Dear Ines,

The bosonised edge exponents rest on an assumption worth isolating: the conduction channel is treated as a straight line in energy, with evenly spaced levels that couple equally to the core hole. Below I show where this enters, derive the first correction, and evaluate it for a model s channel of a wiring metal.

I treat one channel of noninteracting electrons of one spin at zero temperature, and a static core hole without internal structure. The hole attracts with strength $V>0$, and $\rho$ is the density of states at its site, taken at the Fermi level. An attractive hole has a positive phase shift $\delta$.

**Where the straight line enters**

Let the levels be $\varepsilon_m=m\eta$, with $m$ any integer and those below the Fermi level filled. The hole couples every pair of levels with matrix element $-g\eta$, where $g=\rho V$. For $n\ge1$ define

$$b_n^\dagger=\frac{1}{\sqrt n}\sum_m c_{m+n}^\dagger c_m .$$

With the sea filled down without end, $[b_n,b_{n'}^\dagger]=\delta_{nn'}$. For general levels,

$$[H_0,b_n^\dagger]=\frac{1}{\sqrt n}\sum_m(\varepsilon_{m+n}-\varepsilon_m)\,c_{m+n}^\dagger c_m .$$

Here is the assumption at work. On the straight line every difference is $n\eta$, so the right side is $n\eta\,b_n^\dagger$ and each $b_n$ is an independent oscillator. At fixed electron number, up to constants,

$$H_0=\sum_n n\eta\,b_n^\dagger b_n,\qquad H_1=H_0-g\eta\sum_n\sqrt n\,(b_n+b_n^\dagger).$$

Equal coupling was needed for the second expression. Completing the square shows that the hole displaces the equilibrium of oscillator $n$ by $g/\sqrt n$. The unitary shift

$$U=\exp\Big[g\sum_n\frac{b_n^\dagger-b_n}{\sqrt n}\Big]$$

gives $H_1=UH_0U^\dagger$ plus a constant. The constant moves the threshold energy and leaves the power of time alone.

The core propagator is then a product of displaced-oscillator overlaps. With a smooth cutoff $e^{-n\eta/E_c}$ on the squared displacements,

$$G(t)=\exp\Big[-g^2\sum_n\frac{e^{-n\eta/E_c}}{n}\big(1-e^{-in\eta t/\hbar}\big)\Big]\to\Big(1+\frac{iE_ct}{\hbar}\Big)^{-g^2}$$

as $\eta\to0$ at fixed $t$. For $t\gg\hbar/E_c$ this falls as $t^{-g^2}$.

In absorption, an electron is also created at the hole site by $\psi^\dagger$. Since $[b_n,\psi^\dagger]=\psi^\dagger/\sqrt n$, this displaces oscillator $n$ by $1/\sqrt n$. Measured from the new equilibrium, the displacement is $(1-g)/\sqrt n$, so the absorption correlator falls as $t^{-(1-g)^2}$.

The hole also contributes $-g\eta$ per added electron, which lowers each level by a fraction $g$ of the spacing. A phase shift is $\pi$ times that fraction, so $\delta=\pi g=\pi\rho V$. The straight line therefore makes $\delta$ strictly proportional to $V$.

**Bending the line**

Replace the channel by a semi-infinite chain with sites $j=1,2,\dots$ and hopping amplitude $-J$, where $J>0$. Its band is $\varepsilon=-2J\cos k$, with $0<k<\pi$. The hole lowers the energy of site 1 by $V$. Away from that site the solution is $\psi_j=\sin(kj+\delta)$. Extending this form to $j=0$, the equation at site 1 becomes

$$V\psi_1=J\psi_0,\qquad\text{or}\qquad u\sin(k+\delta)=\sin\delta,\quad u=V/J .$$

Hence, on the branch that vanishes with $V$,

$$\tan\delta=\frac{u\sin k}{1-u\cos k},\qquad \delta=u\sin k+u^2\sin k\cos k+O(u^3).$$

To compare with the straight line we need $\rho$. Without the hole, a chain of $M$ sites has weight $\frac{2}{M+1}\sin^2k$ on site 1 and, for large $M$, level spacing $2\pi J\sin k/(M+1)$. Their ratio is $\rho=\sin k/(\pi J)$, so the leading term $u\sin k$ is $\pi\rho V$, as it must be. With $k_F$ the Fermi wavenumber,

$$\boxed{\;\delta=\pi\rho V\Big[1+\frac{V}{J}\cos k_F+O(V^2/J^2)\Big]\;}$$

The bracket is the first correction. Below half filling $\cos k_F>0$, and this term increases the phase shift. At half filling it vanishes, and the next term in $\delta$ is $-u^3/3$.

It remains to put the new $\delta$ into the exponents. A state bound to the hole would have $\psi_j\propto u^{-j}$, which decays into the chain if $u>1$. I take $u<1$, so there is none. The Nozières–De Dominicis theorem then applies to the suddenly switched contact potential: the long-time powers at the Fermi threshold keep the forms $(\delta/\pi)^2$ and $(1-\delta/\pi)^2$, with $\delta$ taken at the Fermi level of the bent band.

For the core exponent, the first correction is therefore

$$\Big(\frac{\delta}{\pi}\Big)^2=(\rho V)^2\Big[1+\frac{2V}{J}\cos k_F+O(V^2/J^2)\Big],$$

twice the relative correction to $\delta$. Near the threshold $\omega_T$ the absorption goes as $(\omega-\omega_T)^{-\alpha}$, with

$$\alpha=1-\Big(1-\frac{\delta}{\pi}\Big)^2 .$$

Bending the line changes $\alpha$ by $\frac{2}{\pi}u^2\sin k_F\cos k_F$ to second order in $u$.

**How large it is**

For the model s channel I assume $J=$ 2 eV, $V=$ 1 eV and a filling of 0.3 electrons per site for the one spin. Then $k_F=\pi$ × 0.3 and $V/J=$ 0.500. The first correction raises the phase shift by 29.4 percent, from 0.405 to 0.523 rad.

The middle column below uses the phase shift with its first correction, and the last uses the complete arctangent.

| Quantity | Straight line | First correction included | Full chain |
|---|---|---|---|
| $\delta$ (rad) | 0.405 | 0.523 | 0.520 |
| Core exponent $(\delta/\pi)^2$ | 0.0166 | 0.0278 | 0.0274 |
| Absorption exponent $(1-\delta/\pi)^2$ | 0.759 | 0.695 | 0.696 |
| Edge exponent $\alpha$ | 0.241 | 0.305 | 0.304 |

The first correction reproduces the full change in $\delta$ to within a tenth of that change. The core exponent of the full chain exceeds the straight-line value by 65.4 percent, while $\alpha$ grows by 26.1 percent. The core exponent is the more sensitive of the two because it is quadratic in $\delta$, whereas $\alpha$ starts linearly.

Compared with the straight line, the full chain gives the larger phase shift at every hole potential plotted here, with $J=$ 2 eV and a filling of 0.3 held fixed. The first correction stays close to the full chain while $V$ is small, but rises clearly above it as $V$ approaches $J$.

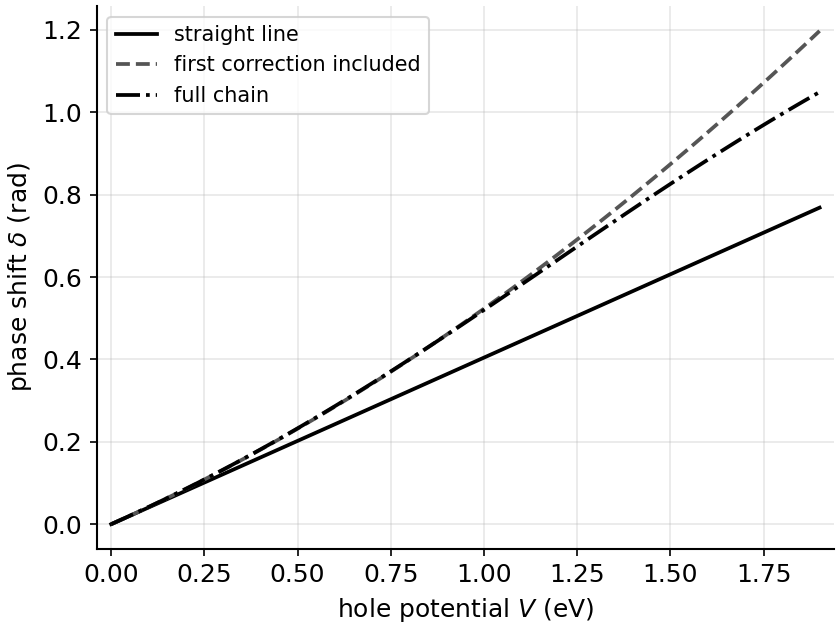

This has a direct consequence for a fit. If you extract $\delta$ from an edge exponent of this model, the value is the phase shift at the Fermi level, bending included. Converting it to a hole potential through $V=\delta/(\pi\rho)$ would give 1.29 eV instead of the 1 eV put in. The chain relation, solved for the potential, returns the correct value:

$$V=J\,\frac{\sin\delta}{\sin(k_F+\delta)} .$$

Yours,
Martin